Dear Clara,

Nine phonon energies and one rough lattice reading fix both parameters of the bare-ion model of fcc aluminium: the ion charge $Ze$ and the cubic lattice parameter $a$. In this model, point ions of mass $M=$ 26.98 amu sit on the fcc lattice, with $n=4/a^3$ ions per volume, in a rigid uniform background of charge density $-nZe$. The motion is harmonic.

**The data**

The values below were made for this exercise, in the form a lattice calculation with numerical noise would give, and rounded. Wavevectors are in units of $2\pi/a$, so stating them does not require $a$. Each energy $\varepsilon_j=\hbar\omega_j$ has an independent standard error $\sigma=$ 0.5 meV.

| $\mathbf q$ | $\varepsilon_1$ (meV) | $\varepsilon_2$ (meV) | $\varepsilon_3$ (meV) |
|---|---|---|---|
| (1/4, 1/4, 0) | 11.0 | 27.1 | 120.2 |
| (1/2, 1/2, 0) | 27.1 | 58.9 | 104.4 |
| (3/4, 3/4, 0) | 43.2 | 74.2 | 88.9 |

A separate reading, also made up, gives $a_0=$ 4.02 Å with standard error 0.05 Å.

**The sum rule**

The squared frequencies are the eigenvalues of $D_{\alpha\beta}(\mathbf q)=M^{-1}\sum_{\mathbf R}\Phi_{\alpha\beta}(\mathbf R)e^{-i\mathbf q\cdot\mathbf R}$, so their sum is its trace.

- For $\mathbf R\neq0$, $\Phi_{\alpha\beta}(\mathbf R)=-\partial_\alpha\partial_\beta\,Z^2e^2/(4\pi\varepsilon_0R)$. Its trace vanishes because $\nabla^2(1/R)=0$ away from the origin.
- For $\mathbf R=0$, move one ion and hold the rest. The other ions contribute nothing to $\nabla^2\phi$ at its site, and Poisson's equation for the background gives $\nabla^2\phi=nZe/\varepsilon_0$. The trace is therefore $nZ^2e^2/\varepsilon_0$.

For $\mathbf q$ other than a reciprocal lattice vector, sum over $\mathbf R$ with a factor $e^{-\delta R}$ and let $\delta\to0^+$. Every term with $\mathbf R\ne0$ stays traceless, so

$$\sum_{j=1}^{3}\omega_j^2(\mathbf q)=\Omega_p^2=\frac{nZ^2e^2}{\varepsilon_0M}.$$

**The individual modes**

Ewald summation, with any $\eta>0$, gives the whole matrix:

$$\frac{D_{\alpha\beta}(\mathbf q)}{\Omega_p^2}=\sum_{\mathbf G}\frac{K_\alpha K_\beta}{K^2}e^{-K^2/4\eta^2}-\sum_{\mathbf G\ne0}\frac{G_\alpha G_\beta}{G^2}e^{-G^2/4\eta^2}+\frac1{4\pi n}\sum_{\mathbf R\ne0}(1-\cos\mathbf q\cdot\mathbf R)\,\partial_\alpha\partial_\beta\frac{\operatorname{erfc}(\eta R)}{R},$$

with $\mathbf K=\mathbf q+\mathbf G$. As $\mathbf q\to0$, the $\mathbf G=0$ term tends to $q_\alpha q_\beta/q^2$. The rest is smooth and even in $\mathbf q$ and vanishes at $\mathbf q=0$, so it is of order $q^2$. Hence the longitudinal frequency tends to $\Omega_p$, while the two transverse $\omega^2$ fall as $q^2$: those branches are acoustic.

**From energies to $\Omega_p$**

Each row of the table gives its own estimate of $E_p=\hbar\Omega_p$:

$$E_p=\sqrt{\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2},\qquad \frac{\partial E_p}{\partial\varepsilon_j}=\frac{\varepsilon_j}{E_p}.$$

The squares of these derivatives add to 1. To first order, then, the standard error of $E_p$ is $\sigma$ itself, at every wavevector.

The rows give 123.7, 122.9 and 123.6 meV. Their mean is $E_p=$ 123.4 meV, with standard error $\sigma/\sqrt3=$ 0.29 meV.

**The charge**

With $n=4/a^3$ and the rough reading $a_0$,

$$Z=\frac{E_p}{2\hbar e}\sqrt{\varepsilon_0Ma_0^3},\qquad \left(\frac{\sigma_Z}{Z}\right)^2=\left(\frac{\sigma_{E_p}}{E_p}\right)^2+\left(\frac32\,\frac{\sigma_{a_0}}{a_0}\right)^2.$$

This gives $Z=$ 2.97 with standard error 0.06, and the lattice term dominates that error. An ion carries a whole number of elementary charges. The estimate lies within one standard error of 3 and more than ten from 2 or 4, so $Z=3$.

**The lattice parameter**

With $Z$ fixed, the rough reading is no longer needed:

$$a=\left(\frac{4\hbar^2Z^2e^2}{\varepsilon_0ME_p^2}\right)^{1/3},\qquad \frac{\sigma_a}{a}=\frac23\,\frac{\sigma_{E_p}}{E_p}.$$

The result is $a=$ 4.047 Å with standard error 0.006 Å, smaller than that of the reading. It is the model's lattice parameter.

A calibration error shared by all energies does not average out. If every $\varepsilon_j$ is too large by a small fraction $\delta$, so is $E_p$, and $a$ comes out too small by the fraction $2\delta/3$.

**A check on the model**

The sum rule uses one combination of each row. The Ewald matrix, evaluated with $\eta a=$ 2.4 and scaled by the fitted $E_p$, predicts all nine energies:

| $\mathbf q$ | $\varepsilon_1$ (meV) | $\varepsilon_2$ (meV) | $\varepsilon_3$ (meV) |
|---|---|---|---|
| (1/4, 1/4, 0) | 10.7 | 27.6 | 119.8 |
| (1/2, 1/2, 0) | 26.8 | 58.8 | 105.1 |
| (3/4, 3/4, 0) | 42.8 | 74.7 | 88.4 |

Every entry agrees with its datum within $2\sigma$.

The nine data lie close to the three branches of the model; towards small $\mathbf q$ the longitudinal branch approaches $E_p$, while the two transverse branches fall towards zero. The curves are the Ewald energies for $\mathbf q=(s,s,0)$ in units of $2\pi/a$, with $E_p$ fixed at the fitted 123.4 meV and $\eta a=$ 2.4.

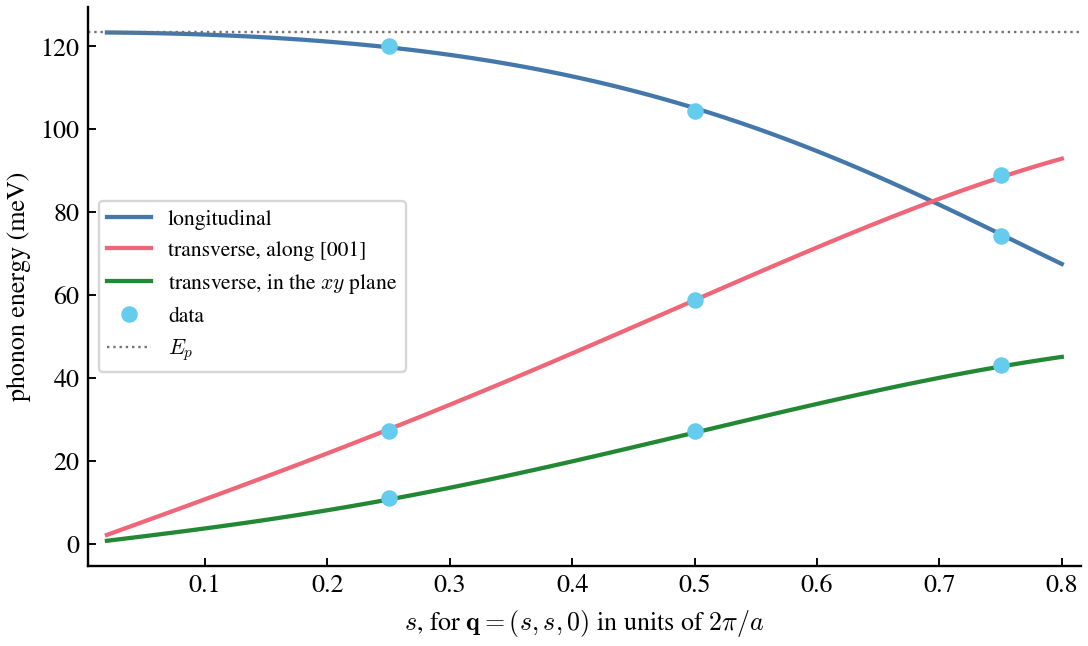

Yours,
Anton